## Permanent wafer bow after elastic-plastic bending and springback

A wafer bent beyond its yield curvature and then released keeps part of its curvature, because its outer layers have flowed while its core has stayed elastic. For an ideally plastic wafer of radius $R$ under equal biaxial bending to a curvature $K\ge K_y$, the remaining curvature and bow are

$$
K_f=K-\frac32K_y+\frac{K_y^3}{2K^2},\qquad b_f=\frac{R^2}{2}K_f ,
$$

where $K_y$ is the curvature at which the faces first yield. The derivation follows the stress through the thickness during loading, finds the bending moment, and removes that moment elastically.

### Premises and conventions

The wafer is a flat circular (001) silicon plate of uniform thickness $h$, initially free of stress. The axes $x$ and $y$ lie along the in-plane cube directions, $z$ is normal to the wafer, and $z=0$ is the mid-plane. Tensile stress is positive. The following premises are used.

1. A uniform moment $M$ per unit length acts around the edge. There is no other load, and the faces are free, so $\sigma_{zz}=\sigma_{xz}=\sigma_{yz}=0$.
2. Normals to the mid-plane stay straight and normal to it. Slopes are small, and mid-plane strain is dropped. A later section derives a measure of the stress that this last premise leaves out.
3. Slip takes place on $\{111\}$ planes along $\langle110\rangle$ directions. A system slips when its resolved shear stress reaches $\tau_c$, in either sense. The value of $\tau_c$ is uniform and does not change with strain, so there is neither hardening nor a yield drop.
4. Equally stressed slip systems share the slip equally.
5. The curvature grows monotonically to $K$, after which the moment is removed. Temperature and elastic constants are the same during both stages.

Let $w(x,y)$ be the displacement of the mid-plane along $+z$. The curvature is counted positive when the centre of the wafer is raised:

$$
K=-\frac{\partial^2w}{\partial x^2}=-\frac{\partial^2w}{\partial y^2},\qquad \frac{\partial^2w}{\partial x\,\partial y}=0. \tag{1}
$$

Since normals stay normal, the in-plane displacements are $-z\,\partial w/\partial x$ and $-z\,\partial w/\partial y$. Differentiation gives

$$
\varepsilon_{xx}=\varepsilon_{yy}=Kz,\qquad \gamma_{xy}=0. \tag{2}
$$

The strain is thus equal biaxial at every depth, with tension in the upper half for $K>0$.

The bow $b$ is the height of the centre of the mid-surface above the plane through its edge. Integrating (1) and removing rigid translation and tilt gives $w=w(0)-Kr^2/2$, with $r^2=x^2+y^2$. Therefore

$$
b=w(0)-w(R)=\frac{KR^2}{2}. \tag{3}
$$

This relation holds for the loaded and for the released wafer, each with its own curvature.

### Elastic response of the (001) plate

Let the elastic in-plane strains both equal $e$, and let $e_z$ be the elastic strain along $z$. Cubic elasticity gives

$$
\sigma_{zz}=2C_{12}e+C_{11}e_z=0
\quad\Longrightarrow\quad
e_z=-\frac{2C_{12}}{C_{11}}e .
$$

Substitution into the in-plane stress $\sigma=(C_{11}+C_{12})e+C_{12}e_z$ yields

$$
\sigma=Ye,\qquad Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}. \tag{4}
$$

The two normal stresses are equal and the in-plane shear stress is zero. A stress state of this form is unchanged by rotation about $z$, so it produces the same normal moment at every point of the circular edge.

For an elastic change of curvature $\Delta K$, the change of moment is

$$
\Delta M=\int_{-h/2}^{h/2}Y\,\Delta K\,z^2\,dz=B\,\Delta K,
\qquad B=\frac{Yh^3}{12}. \tag{5}
$$

### Yield under equal biaxial stress

Let $\mathbf n$ be the unit normal of a slip plane and $\mathbf b$ the unit vector along the slip direction, so that $\mathbf n\cdot\mathbf b=0$. For the stress tensor $\sigma(\mathbf 1-\hat{\mathbf z}\hat{\mathbf z}^{T})$, the resolved shear stress is

$$
\tau=\sigma\left(\mathbf n\cdot\mathbf b-n_zb_z\right)=-\sigma n_zb_z .
$$

Each of the four slip planes has $|n_z|=1/\sqrt3$. It contains one slip direction with $b_z=0$ and two with $|b_z|=1/\sqrt2$. Hence four systems carry no shear stress, while eight carry $|\tau|=|\sigma|/\sqrt6$. Yield takes place at

$$
|\sigma|=\sigma_Y=\sqrt6\,\tau_c . \tag{6}
$$

It remains to show that slip on these eight systems can produce an equal biaxial plastic strain. Choose the normals as $\mathbf n=(s_1,s_2,1)/\sqrt3$, where $s_1$ and $s_2$ are each $\pm1$. The stressed directions, oriented so that $\tau>0$ in tension, are

$$
\mathbf b_1=\frac{(s_1,0,-1)}{\sqrt2},\qquad
\mathbf b_2=\frac{(0,s_2,-1)}{\sqrt2}.
$$

A slip $g$ on one system contributes the strain $g(\mathbf b\mathbf n^T+\mathbf n\mathbf b^T)/2$. In the sum over the four sign pairs, every off-diagonal component cancels. The systems with $\mathbf b_1$ contribute $(4g/\sqrt6)\,\mathrm{diag}(1,0,-1)$, and those with $\mathbf b_2$ contribute $(4g/\sqrt6)\,\mathrm{diag}(0,1,-1)$. The total is

$$
\boldsymbol\varepsilon^{p}=\frac{4g}{\sqrt6}\,\mathrm{diag}(1,1,-2)
\equiv p\,\mathrm{diag}(1,1,-2). \tag{7}
$$

The plastic strain is therefore equal biaxial in the plane and conserves volume. It fits the total strain (2) without producing in-plane shear. In compression all slips reverse, and $p$ changes sign.

### Stress during loading

While the plate is elastic, $\sigma=YKz$. The largest stress magnitude is at the faces, where it reaches $\sigma_Y$ at the yield curvature

$$
K_y=\frac{2\sigma_Y}{Yh}. \tag{8}
$$

For larger curvature, define $\kappa=K/K_y\ge1$. The boundary between the elastic core and the flowing layers lies where $YKz=\sigma_Y$, which gives

$$
z_y=\frac{\sigma_Y}{YK}=\frac{h}{2\kappa}. \tag{9}
$$

As $K$ grows, this boundary moves inward. In a layer that has begun to flow, the total strain keeps changing in the same sense, so the stress stays at yield and the further strain is plastic. The stress in the upper half is consequently

$$
\sigma(z)=
\begin{cases}
YKz, & 0\le z\le z_y,\\
\sigma_Y, & z_y\le z\le h/2,
\end{cases}
\tag{10}
$$

with $\sigma(-z)=-\sigma(z)$. Because this function is odd, the net in-plane force is zero. The two halves contribute equally to the moment:

$$
\begin{aligned}
M&=2\int_0^{z_y}YKz^2\,dz+2\int_{z_y}^{h/2}\sigma_Yz\,dz\\
&=\frac23YKz_y^3+\sigma_Y\left(\frac{h^2}{4}-z_y^2\right).
\end{aligned}
$$

Since $YKz_y=\sigma_Y$, the first term is $(2/3)\sigma_Yz_y^2$. Combining the terms and using (9),

$$
M=\sigma_Y\left(\frac{h^2}{4}-\frac{z_y^2}{3}\right)
=\frac{\sigma_Yh^2}{4}\left(1-\frac{1}{3\kappa^2}\right). \tag{11}
$$

From (5) and (8), $BK_y=\sigma_Yh^2/6$. The moment can therefore be written as

$$
\frac{M}{BK_y}=\frac32-\frac{1}{2\kappa^2}. \tag{12}
$$

At $\kappa=1$ the right side is 1, in agreement with elastic bending. Its derivative is $\kappa^{-3}>0$, so each moment between first yield and the limit $\sigma_Yh^2/4$ belongs to one curvature. The moments are uniform over the wafer and balance the edge load, so the assumed uniform curvature satisfies equilibrium.

### Removal of the moment

Suppose first that unloading is elastic. Removing $M$ is then equivalent to adding an elastic bending solution with edge moment $-M$. Uniform bending satisfies equilibrium and this edge condition. By Kirchhoff's uniqueness theorem for linear elasticity with positive strain energy, it is the solution up to rigid motion. The curvature falls by

$$
K_s=\frac{M}{B}=K_y\left(\frac32-\frac{1}{2\kappa^2}\right). \tag{13}
$$

This is the springback. The curvature left is

$$
K_f=K-K_s
=K_y\left(\kappa-\frac32+\frac{1}{2\kappa^2}\right). \tag{14}
$$

Replacing $\kappa$ by $K/K_y$ gives the stated formula. Factoring it gives

$$
\frac{K_f}{K_y}=\frac{(\kappa-1)^2(2\kappa+1)}{2\kappa^2}. \tag{15}
$$

The permanent curvature is zero at first yield and positive for every $\kappa>1$. The squared factor also makes its slope zero at first yield: the permanent bow starts quadratically in the excess curvature.

The springback levels off towards $3K_y/2$, while the permanent curvature leaves zero smoothly at first yield and keeps growing. Both are plotted against the loaded curvature, with all curvatures in units of $K_y$, so that no thickness or critical shear stress has to be chosen. Below first yield the springback equals the whole loaded curvature.

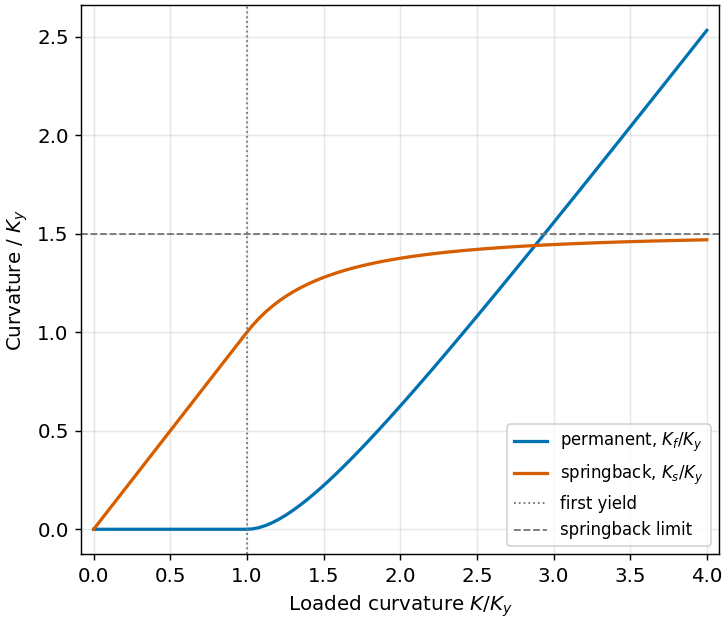

### Proof that unloading stays elastic

The elastic assumption must hold at every depth and throughout the removal of the moment. Put $\zeta=2z/h$ and $\delta=K_s/K_y$. Subtracting the elastic unloading stress $YK_sz=\sigma_Y\delta\zeta$ from (10) gives, in the upper half,

$$
\frac{\sigma_f}{\sigma_Y}=
\begin{cases}
(\kappa-\delta)\zeta, & 0\le\zeta\le1/\kappa,\\
1-\delta\zeta, & 1/\kappa\le\zeta\le1.
\end{cases}
\tag{16}
$$

By (15), $\kappa-\delta=K_f/K_y\ge0$. In the core the residual stress thus rises from zero to $\sigma_Y(1-\delta/\kappa)$, which is below $\sigma_Y$. In the outer layer it falls linearly and reaches at the face

$$
\sigma_f(h/2)=\sigma_Y(1-\delta)
=-\frac{\sigma_Y}{2}\left(1-\frac{1}{\kappa^2}\right). \tag{17}
$$

Its magnitude is less than $\sigma_Y/2$. At an intermediate stage, the stress at a fixed depth lies between its loaded value and its final value, because elastic unloading is linear in the moment removed. Both end values lie within the yield limits, and so do all values between them. The lower half has the opposite stresses and satisfies the same condition. No reverse slip occurs, which justifies (13).

### The same curvature from the plastic strain

The plastic strain gives a second route to the result. During loading, the plastic strain in the upper flowing layer is the total strain minus the elastic strain:

$$
p(z)=Kz-\frac{\sigma_Y}{Y},\qquad z_y\le z\le h/2. \tag{18}
$$

It is zero in the core and odd in $z$. It remains unchanged during elastic unloading. The released wafer therefore has the stress $Y[K_fz-p(z)]$, and its moment must be zero:

$$
0=\int_{-h/2}^{h/2}Y\left[K_fz-p(z)\right]z\,dz .
$$

Solving for the curvature gives

$$
K_f=\frac{24}{h^3}\int_{z_y}^{h/2}
\left(Kz-\frac{\sigma_Y}{Y}\right)z\,dz .
$$

With $z=h\zeta/2$ and $\sigma_Y/Y=hK_y/2$, this becomes

$$
\begin{aligned}
K_f&=3K_y\int_{1/\kappa}^{1}(\kappa\zeta-1)\zeta\,d\zeta\\
&=3K_y\left[\frac{\kappa}{3}-\frac{1}{3\kappa^2}
-\frac12+\frac{1}{2\kappa^2}\right]\\
&=K_y\left(\kappa-\frac32+\frac{1}{2\kappa^2}\right).
\end{aligned}
\tag{19}
$$

This agrees with (14). The permanent curvature is thus the first moment of the plastic strain, multiplied by $12/h^3$. Equation (3) converts it into the permanent bow:

$$
b_f=\frac{R^2}{2}\left(K-\frac32K_y+\frac{K_y^3}{2K^2}\right),
\qquad K\ge K_y. \tag{20}
$$

For $0\le K\le K_y$ no layer has flowed, and $b_f=0$.

### Stress required by a spherical mid-surface

A flat sheet cannot take a spherical shape without mid-plane strain. An elastic plate held in the loaded shape gives a measure of the stress left out by premise 2. Let $u$ and $v$ be its mid-plane displacements. To second order in the slopes, the mid-plane strains are

$$
e_{xx}=u_x+\frac{w_x^2}{2},\quad
e_{yy}=v_y+\frac{w_y^2}{2},\quad
g_{xy}=u_y+v_x+w_xw_y ,
$$

where subscripts on $u$, $v$ and $w$ denote derivatives. Eliminating $u$ and $v$ gives

$$
\frac{\partial^2e_{xx}}{\partial y^2}
+\frac{\partial^2e_{yy}}{\partial x^2}
-\frac{\partial^2g_{xy}}{\partial x\,\partial y}
=w_{xy}^2-w_{xx}w_{yy}=-K^2. \tag{21}
$$

Introduce a stress function $\phi$ through $\sigma_{xx}=\phi_{yy}$, $\sigma_{yy}=\phi_{xx}$ and $\sigma_{xy}=-\phi_{xy}$. In-plane equilibrium is then satisfied. With the cubic compliances $S_{11}$, $S_{12}$ and $S_{44}$, equation (21) becomes

$$
S_{11}(\phi_{xxxx}+\phi_{yyyy})+(2S_{12}+S_{44})\phi_{xxyy}=-K^2. \tag{22}
$$

The function $\phi=c(R^2-r^2)^2$ has zero value and zero normal derivative at $r=R$, so the edge carries no in-plane traction. Its fourth derivatives are $\phi_{xxxx}=\phi_{yyyy}=24c$ and $\phi_{xxyy}=8c$. Hence

$$
c=-\frac{K^2}{8S},\qquad S=6S_{11}+2S_{12}+S_{44}. \tag{23}
$$

The radial stress is $-4c(R^2-r^2)$, and the hoop stress is $c(12r^2-4R^2)$. The largest magnitude is that of the compressive hoop stress at the edge:

$$
\sigma_m=8|c|R^2=\frac{K^2R^2}{S}. \tag{24}
$$

The compliances follow from inversion of the cubic stiffness matrix:

$$
S_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad
S_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad
S_{44}=\frac1{C_{44}} .
$$

The ratio $\sigma_m/\sigma_Y$ compares this elastic membrane stress with the yield stress of the bending model.

### Illustration: a 300 mm wafer

Consider a silicon wafer of diameter 300 mm and thickness 775 µm, bent to $\kappa=$ 3. The critical shear stress is assumed to be $\tau_c=$ 0.04 MPa. The compiled elastic constants are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018, temperature not stated). The model uses these constants during both loading and unloading.

Equation (4) gives $Y=$ 180.2 GPa, and (6) gives $\sigma_Y=$ 0.0980 MPa. The yield curvature from (8) is $K_y=$ 0.00140 m$^{-1}$. For the stated bending ratio, (14) gives $K_f/K_y=$ 1.556. The resulting curvatures and bows are:

| State | Curvature (m$^{-1}$) | Bow (µm) |
|---|---:|---:|
| First yield | 0.00140 | 15.8 |
| Fully loaded | 0.00421 | 47.4 |
| Released | 0.00218 | 24.6 |

After release, the upper face carries a compressive stress of magnitude 0.0435 MPa by (17). The elastic membrane stress (24) in the fully loaded shape is 0.00732 MPa, less than a tenth of the yield stress.

The permanent bow of the model wafer is **24.6 µm**. Its value rests on the assumed critical shear stress: at fixed $\kappa$, thickness, radius and elastic constants, equations (6), (8) and (20) make it proportional to $\tau_c$.